# Covariance matrices: physicality, symplectic evolution and sideband cooling

## Conventions

We consider finitely many bosonic modes. Each has an annihilation operator $a$ and dimensionless quadratures $x=(a+a^\dagger)/\sqrt2$ and $p=(a-a^\dagger)/(i\sqrt2)$. The quadratures form the column $R=(x_1,p_1,x_2,p_2,\dots)^T$, with

$$[R_i,R_j]=i\Omega_{ij},\qquad \Omega=J\oplus J\oplus\cdots,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Hence $\Omega^T=-\Omega$ and $\Omega^2=-\mathbb{1}$. A state is a density operator $\rho$ with finite second moments; it need not be Gaussian. Its covariance matrix is the real symmetric matrix

$$\sigma_{ij}=\langle\{\delta R_i,\delta R_j\}\rangle,\qquad \delta R_i=R_i-\langle R_i\rangle .$$

The diagonal entries are twice the variances, and the vacuum has $\sigma=\mathbb{1}$. For a Hermitian matrix, $M\ge0$ means $y^\dagger My\ge0$ for every complex vector $y$. A star, $\mathrm{Re}$ and $\mathrm{Im}$ act on matrices entry by entry. Frequencies are angular, and damping rates are energy decay rates.

## Problem 1. The physicality condition

Show that every state obeys $\sigma+i\Omega\ge0$. Reduce this condition to scalar inequalities for one mode.

**Solution.** An operator product is half the sum of the anticommutator and the commutator, so

$$\langle\delta R_i\,\delta R_j\rangle=\tfrac12(\sigma_{ij}+i\Omega_{ij}).$$

For a complex vector $y$, define $B=\sum_j y_j\,\delta R_j$. Positivity of $\rho$ gives

$$0\le\mathrm{tr}(B\rho B^\dagger)=\langle B^\dagger B\rangle=\tfrac12\,y^\dagger(\sigma+i\Omega)y .$$

Since $y$ is arbitrary,

$$\boxed{\sigma+i\Omega\ge0.}\tag{1}$$

For a Hermitian $2\times2$ matrix, positivity is equivalent to a non-negative trace and a non-negative determinant. For one mode, $\det(\sigma+iJ)=\det\sigma-1$, so (1) becomes

$$\mathrm{tr}\,\sigma>0,\qquad \det\sigma\ge1.\tag{2}$$

The second inequality is the Robertson–Schrödinger uncertainty relation. Principal submatrices of a positive semidefinite matrix are positive semidefinite, so (2) also holds for each one-mode block of a larger system.

From $a^\dagger a=(x^2+p^2-1)/2$, the occupation of a mode with zero mean amplitude is

$$n=\tfrac14(\mathrm{tr}\,\sigma-2),\tag{3}$$

where $\sigma$ is that mode's block. The inequality of arithmetic and geometric means gives $\mathrm{tr}\,\sigma\ge2\sqrt{\det\sigma}\ge2$, so (2) implies $n\ge0$.

## Problem 2. Quadratic Hamiltonians

Let $H=\tfrac{\hbar}{2}R^ThR$, where $h$ is a constant real symmetric matrix of frequencies. Find $\sigma(t)$ and show that (1) is preserved. Can such a Hamiltonian, acting on a single mode, cool a thermal state?

**Solution.** The commutation relations give $[R_jR_k,R_i]=i\Omega_{ki}R_j+i\Omega_{ji}R_k$. With the symmetry of $h$, the Heisenberg equation becomes

$$\dot R_i=\frac{i}{\hbar}[H,R_i]=(\Omega hR)_i .$$

Its solution is $R(t)=SR(0)$. The means and the fluctuations transform with the same matrix, so

$$\boxed{\sigma(t)=S\sigma(0)S^T,\qquad S=e^{\Omega ht}.}\tag{4}$$

Using $(\Omega h)^T=-h\Omega$, we find

$$\frac{d}{dt}\,S\Omega S^T=S(\Omega h\Omega-\Omega h\Omega)S^T=0 .$$

Since $S(0)=\mathbb{1}$, it follows that $S\Omega S^T=\Omega$, which is the definition of a symplectic matrix. Therefore

$$\sigma(t)+i\Omega=S\,[\sigma(0)+i\Omega]\,S^T\ge0 .$$

The product of an antisymmetric and a symmetric matrix is traceless, so $\det S=e^{t\,\mathrm{tr}(\Omega h)}=1$ and $\det\sigma$ is conserved. A thermal state of one mode with occupation $n_0$ has $\sigma(0)=(2n_0+1)\mathbb{1}$. At later times $\mathrm{tr}\,\sigma\ge2\sqrt{\det\sigma}=2(2n_0+1)$, so (3) gives $n\ge n_0$: the mode is not cooled.

A single variance can still decrease. For $H=-\hbar\zeta(xp+px)/2$ with real $\zeta$, we have $\Omega h=\mathrm{diag}(-\zeta,\zeta)$. With $r=\zeta t$, equation (4) takes the vacuum to the squeezed state

$$\sigma_r=\mathrm{diag}(e^{-2r},e^{2r}),\qquad\det\sigma_r=1 .$$

## Problem 3. Linear damping

Assume Markovian damping described by the Lindblad equation

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_\mu\Big(L_\mu\rho L_\mu^\dagger-\tfrac12\{L_\mu^\dagger L_\mu,\rho\}\Big).$$

Take $H$ from Problem 2 and jump operators $L_\mu=c_\mu^TR$ with constant complex vectors $c_\mu$. Derive the equation for $\sigma$ and show that it preserves (1).

**Solution.** By cyclicity of the trace, $d\langle O\rangle/dt=\langle\mathcal L(O)\rangle$, where

$$\mathcal L(O)=\frac{i}{\hbar}[H,O]+\frac12\sum_\mu\Big(L_\mu^\dagger[O,L_\mu]+[L_\mu^\dagger,O]L_\mu\Big).$$

The commutators with a quadrature are numbers:

$$[R_i,L_\mu]=i(\Omega c_\mu)_i,\qquad[L_\mu^\dagger,R_i]=-i(\Omega c_\mu^*)_i .$$

Define $C=\sum_\mu c_\mu c_\mu^\dagger\ge0$, whose real part is symmetric and whose imaginary part is antisymmetric. The damping contributes $\tfrac i2\Omega(C-C^*)R=-\Omega\,(\mathrm{Im}\,C)R$ to $\mathcal L(R)$. Thus $\mathcal L(R)=AR$, with the drift matrix $A=\Omega(h-\mathrm{Im}\,C)$.

For second moments we use the following product rule, which follows by expanding both sides:

$$\mathcal L(XY)=\mathcal L(X)Y+X\mathcal L(Y)+\sum_\mu[L_\mu^\dagger,X][Y,L_\mu].$$

For $X=R_i$ and $Y=R_j$, the last term equals $(\Omega C^*\Omega^T)_{ij}$. Adding the expression with $i$ and $j$ exchanged keeps twice its real part. The product of the means obeys the same equation without this term, so subtracting it leaves

$$\boxed{\dot\sigma=A\sigma+\sigma A^T+D,\qquad A=\Omega(h-\mathrm{Im}\,C),\qquad D=2\Omega\,(\mathrm{Re}\,C)\,\Omega^T.}\tag{5}$$

We call $D$ the diffusion matrix. To check physicality, put $M=\sigma+i\Omega$. Then $\dot M=AM+MA^T+Q$, with

$$Q=D-i(A\Omega+\Omega A^T)=2\Omega C^*\Omega^T\ge0.\tag{6}$$

Here we used $A\Omega+\Omega A^T=2\Omega\,(\mathrm{Im}\,C)\,\Omega^T$, and the fact that $C^*$ has the same eigenvalues as $C$. Integration gives

$$M(t)=e^{At}M(0)e^{A^Tt}+\int_0^te^{Au}Qe^{A^Tu}\,du .$$

Both terms are positive semidefinite for $t\ge0$, so (1) is preserved.

If all eigenvalues of $A$ have negative real parts, we call $A$ stable. The difference of two solutions of (5) then decays, and every initial covariance matrix tends to the unique solution of the Lyapunov equation

$$A\sigma+\sigma A^T+D=0.\tag{7}$$

## Problem 4. Thermal damping and pure loss

Take one mode with $h=0$ and jump operators $\sqrt{\gamma(n_{\rm th}+1)}\,a$ and $\sqrt{\gamma n_{\rm th}}\,a^\dagger$, where $n_{\rm th}$ is the bath occupation. Solve (5). Then apply pure loss, $n_{\rm th}=0$, to the squeezed state $\sigma_r$.

**Solution.** The operators $a$ and $a^\dagger$ correspond to the vectors $(1,i)^T/\sqrt2$ and $(1,-i)^T/\sqrt2$. With $N=2n_{\rm th}+1$,

$$C=\frac\gamma2(N\mathbb{1}-iJ),\qquad A=-\frac\gamma2\mathbb{1},\qquad D=\gamma N\mathbb{1}.\tag{8}$$

Equation (5) reads $\dot\sigma=-\gamma(\sigma-N\mathbb{1})$. With $\eta=e^{-\gamma t}$, its solution is $\sigma(t)=\eta\,\sigma(0)+(1-\eta)N\mathbb{1}$. Pure loss has $N=1$ and gives

$$\boxed{\sigma\mapsto\eta\,\sigma+(1-\eta)\mathbb{1}.}\tag{9}$$

For the squeezed state, the determinant after loss is

$$\det\sigma=(\eta e^{-2r}+1-\eta)(\eta e^{2r}+1-\eta)=1+4\eta(1-\eta)\sinh^2r\ge1,$$

in agreement with (2). For $\eta>0$, the squeezed entry stays above $1-\eta$ however large $r$ is.

The added term in (9) is required by physicality. Without it the vacuum would map to $\eta\mathbb{1}$, whose determinant $\eta^2$ violates (2) for every $t>0$.

## Problem 5. Sideband cooling in the rotating-wave approximation

Model a silicon optomechanical crystal by one optical mode $a$ and one mechanical mode $b$ of frequency $\omega$, coupled by $-\hbar g_0a^\dagger a(b+b^\dagger)$. The optical mode decays into vacuum at rate $\kappa>0$. The mechanical mode has the bath of Problem 4, with $\gamma>0$. A laser maintains a coherent amplitude $\sqrt{n_c}$ in the cavity, chosen real. Its detuning $\Delta$ is the laser frequency minus the cavity frequency, including the static mechanical shift of the latter.

Linearise the model and find $A$ and $D$ on the red sideband, $\Delta=-\omega$. Then find the steady state with the terms $ab$ and $a^\dagger b^\dagger$ omitted, which defines the rotating-wave approximation.

**Solution.** In the frame rotating at the laser frequency, displace both modes by their classical stationary amplitudes, so that the linear terms cancel. From here on, $a$ and $b$ denote the fluctuations. Linearisation consists in dropping the remaining cubic term, which leaves

$$H/\hbar=-\Delta\,a^\dagger a+\omega\,b^\dagger b-g(a+a^\dagger)(b+b^\dagger),\qquad g=g_0\sqrt{n_c}>0 .$$

Order the quadratures as $R=(x_a,p_a,x_b,p_b)^T$. The coupling term is $-2g\,x_ax_b$, so at $\Delta=-\omega$ the nonzero entries of $h$ are $h_{ii}=\omega$ and $h_{13}=h_{31}=-2g$. Equations (5) and (8) give

$$A=\begin{pmatrix}-\kappa/2&\omega&0&0\\-\omega&-\kappa/2&2g&0\\0&0&-\gamma/2&\omega\\2g&0&-\omega&-\gamma/2\end{pmatrix},\qquad D=\mathrm{diag}(\kappa,\kappa,\gamma N,\gamma N).\tag{10}$$

In the rotating-wave approximation the coupling becomes $-g(x_ax_b+p_ap_b)$, and $D$ is unchanged. The drift matrix and a trial solution are, in $2\times2$ blocks,

$$A_{\rm RW}=\begin{pmatrix}-\frac\kappa2\mathbb{1}+\omega J&-gJ\\-gJ&-\frac\gamma2\mathbb{1}+\omega J\end{pmatrix},\qquad\sigma=\begin{pmatrix}\nu_a\mathbb{1}&\chi J\\-\chi J&\nu_b\mathbb{1}\end{pmatrix}.$$

The matrix $A_{\rm RW}$ is stable because $A_{\rm RW}+A_{\rm RW}^T$ is negative definite. Inserting the trial solution into (7) gives

$$\kappa(\nu_a-1)=-2g\chi,\qquad\gamma(N-\nu_b)=-2g\chi,\qquad(\kappa+\gamma)\chi=2g(\nu_a-\nu_b).$$

The first and third equations combine into $-2g\chi=\Gamma(\nu_b-1)$, where

$$\frac1\Gamma=\frac1\kappa+\frac{\kappa+\gamma}{4g^2}.\tag{11}$$

The second equation and (3) then give

$$\nu_b=\eta_cN+1-\eta_c,\qquad n_{\rm RW}=\eta_c\,n_{\rm th},\qquad\eta_c=\frac{\gamma}{\gamma+\Gamma}.\tag{12}$$

The steady mechanical block is therefore the image of the thermal block $N\mathbb{1}$ under the pure-loss map (9), with $\eta=\eta_c$.

To verify (1), diagonalise $J$, whose eigenvalues are $\pm i$. The matrix $\sigma+i\Omega$ splits into two $2\times2$ blocks with diagonal entries $\nu_a\mp1$ and $\nu_b\mp1$, all non-negative, and off-diagonal entries of modulus $|\chi|$. The smaller of the two determinants is

$$(\nu_a-1)(\nu_b-1)-\chi^2=\frac\Gamma\kappa(\nu_b-1)^2\Big(1-\frac{\kappa\Gamma}{4g^2}\Big).$$

It is non-negative because (11) implies $\Gamma<4g^2/\kappa$.

## Problem 6. Heating by the counter-rotating terms

Remove the mechanical bath by setting $\gamma=0$, for which (12) gives zero occupation. Find the steady occupation with the full drift matrix (10).

**Solution.** Abbreviate $k=\kappa/2$, $G=2g$ and $W=k^2+\omega^2$. The characteristic polynomial is

$$\det(s\mathbb{1}-A)=s^4+\kappa s^3+(W+\omega^2)s^2+\kappa\omega^2s+\omega^2(W-G^2).$$

Its second and third Hurwitz determinants are $\kappa W$ and $\kappa^2\omega^2G^2$. By the Routh–Hurwitz criterion, $A$ is stable for $0<G^2<W$, and we assume this range.

The $(3,3)$ and $(4,4)$ entries of (7) give $\sigma_{34}=\sigma_{14}=0$. The other eight independent entries are

$$\begin{aligned}
k(\sigma_{11}-1)&=\omega\sigma_{12},\\
k(\sigma_{22}-1)&=G\sigma_{23}-\omega\sigma_{12},\\
2k\sigma_{12}&=\omega(\sigma_{22}-\sigma_{11})+G\sigma_{13},\\
k\sigma_{13}&=\omega\sigma_{23},\\
k\sigma_{24}&=G\sigma_{12}-\omega\sigma_{23},\\
G\sigma_{11}&=\omega(\sigma_{13}-\sigma_{24}),\\
G\sigma_{33}&=k\sigma_{23}+\omega(\sigma_{13}-\sigma_{24}),\\
G\sigma_{13}&=\omega(\sigma_{33}-\sigma_{44}).
\end{aligned}$$

In terms of $z=\sigma_{13}$, the first five give $\sigma_{23}=kz/\omega$ and

$$\sigma_{11}=1+\frac{G\omega z}{W},\quad\sigma_{22}=1+\frac{Gk^2z}{\omega W},\quad\sigma_{12}=\frac{Gkz}{W},\quad\sigma_{24}=\Big(\frac{G^2}{W}-1\Big)z .$$

The sixth fixes $z$, and the last two give the mechanical entries:

$$z=\frac{GW}{2\omega(W-G^2)},\qquad\sigma_{33}=\sigma_{11}+\frac{k^2z}{G\omega},\qquad\sigma_{44}=\sigma_{33}-\frac{Gz}{\omega}.$$

Equation (3) yields the backaction occupation

$$n_{\rm ba}=\frac{\kappa^2}{16\omega^2}+\frac{g^2W}{2\omega^2(W-4g^2)}.\tag{13}$$

Both terms are positive in the stable range. At this detuning, $n_{\rm ba}<1$ therefore requires $\kappa<4\omega$.

## Problem 7. Cooling a model silicon optomechanical crystal

Assume the model parameters $\omega/2\pi=$ 4 GHz, $\kappa/2\pi=$ 500 MHz, $\gamma/2\pi=$ 40 kHz and $g_0/2\pi=$ 1 MHz. The mechanical bath is at $T=$ 20 K. The results belong to this linearised two-mode model with Lindblad damping and $\Delta=-\omega$.

(a) Find the steady mechanical occupation for $n_c=$ 100, 400 and 1600.

(b) Check physicality and stability.

(c) For the strongest drive, find what happens if the optical entries of $D$ are deleted while $A$ is kept.

**Solution.** (a) The Bose distribution gives $n_{\rm th}=1/(e^{\hbar\omega/k_BT}-1)=$ 103.7. Stacking the columns of a matrix into a vector, written $\mathrm{vec}$, turns (7) into 16 linear equations:

$$(A\otimes\mathbb{1}+\mathbb{1}\otimes A)\,\mathrm{vec}\,\sigma=-\mathrm{vec}\,D .$$

We solve them numerically with the matrices (10) and obtain $n_b=(\sigma_{33}+\sigma_{44}-2)/4$. The table lists $n_b$, the values of (11), (12) and (13), and the smallest eigenvalue $\lambda_{\min}$ of $\sigma+i\Omega$ for the numerical solution.

| $n_c$ | $g/2\pi$ (MHz) | $\Gamma/2\pi$ (MHz) | $n_{\rm RW}$ | $n_{\rm ba}$ | $n_b$ | $\lambda_{\min}$ |
|---|---|---|---|---|---|---|
| 100 | 10 | 0.799 | 4.945 | 9.80 × 10⁻⁴ | 4.951 | 2.65 × 10⁻⁵ |
| 400 | 20 | 3.18 | 1.288 | 9.89 × 10⁻⁴ | 1.290 | 1.05 × 10⁻⁴ |
| 1600 | 40 | 12.5 | 0.3313 | 0.00103 | 0.3326 | 4.06 × 10⁻⁴ |

In each row $n_b$ exceeds $n_{\rm RW}$ and agrees with $n_{\rm RW}+n_{\rm ba}$ to within one percent. The strongest drive corresponds to $\eta_c=$ 0.00320 and cools the mode below one phonon.

Solving (7) in the same way over a wider range of $n_c$, with $\omega$, $\kappa$, $\gamma$, $g_0$ and $T$ unchanged, gives the curve $n_b$, plotted together with $n_{\rm RW}$ and $n_{\rm ba}$. The occupation follows $n_{\rm RW}$ at weak drive, but beyond $2g=\kappa$, at $n_c=$ 62500, the rate $\Gamma$ approaches $\kappa$ and $n_{\rm RW}$ levels off towards $\gamma n_{\rm th}/(\gamma+\kappa)=$ 0.0083. The heating by the counter-rotating terms keeps growing, so $n_b$ passes through a minimum and then rises with $n_{\rm ba}$.

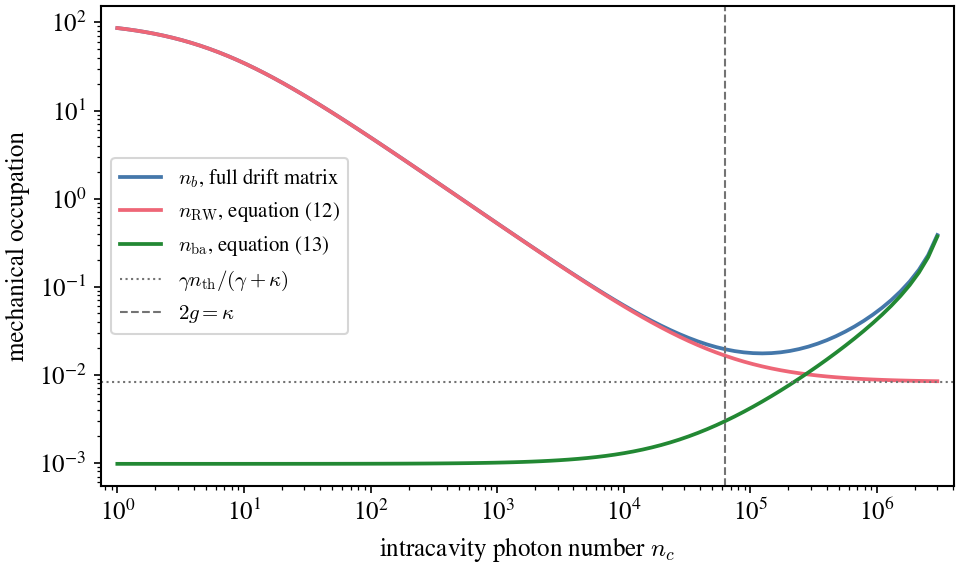

(b) Each $\lambda_{\min}$ is positive, so all three solutions satisfy (1). Adding $\sigma+i\Omega$ to its complex conjugate shows that $\sigma$ is positive definite. For an eigenvector with $A^Ty=sy$, equation (7) gives

$$2\,(\mathrm{Re}\,s)\,y^\dagger\sigma y=-y^\dagger Dy<0 ,$$

since $D$ is positive definite. Hence $A$ is stable, and every initial covariance matrix relaxes to the computed one.

(c) Deleting the optical entries of $D$ replaces $\nu_a-1$ by $\nu_a$ in the steady-state equations of Problem 5. The term $1-\eta_c$ then disappears from (12), leaving $\nu_b=\eta_cN=$ 0.666, which is below the vacuum value 1. With the full drift matrix, the mechanical block has determinant 0.444, in violation of (2), and (3) returns the negative occupation −0.167.

The deletion breaks condition (6): the optical block of $Q$ becomes $i\kappa J$, with eigenvalues $\pm\kappa$. Restoring the vacuum diffusion $\kappa\mathbb{1}$ shifts these eigenvalues to $0$ and $2\kappa$, and the model crystal then settles in a physical state with $n_b=$ 0.333 phonons.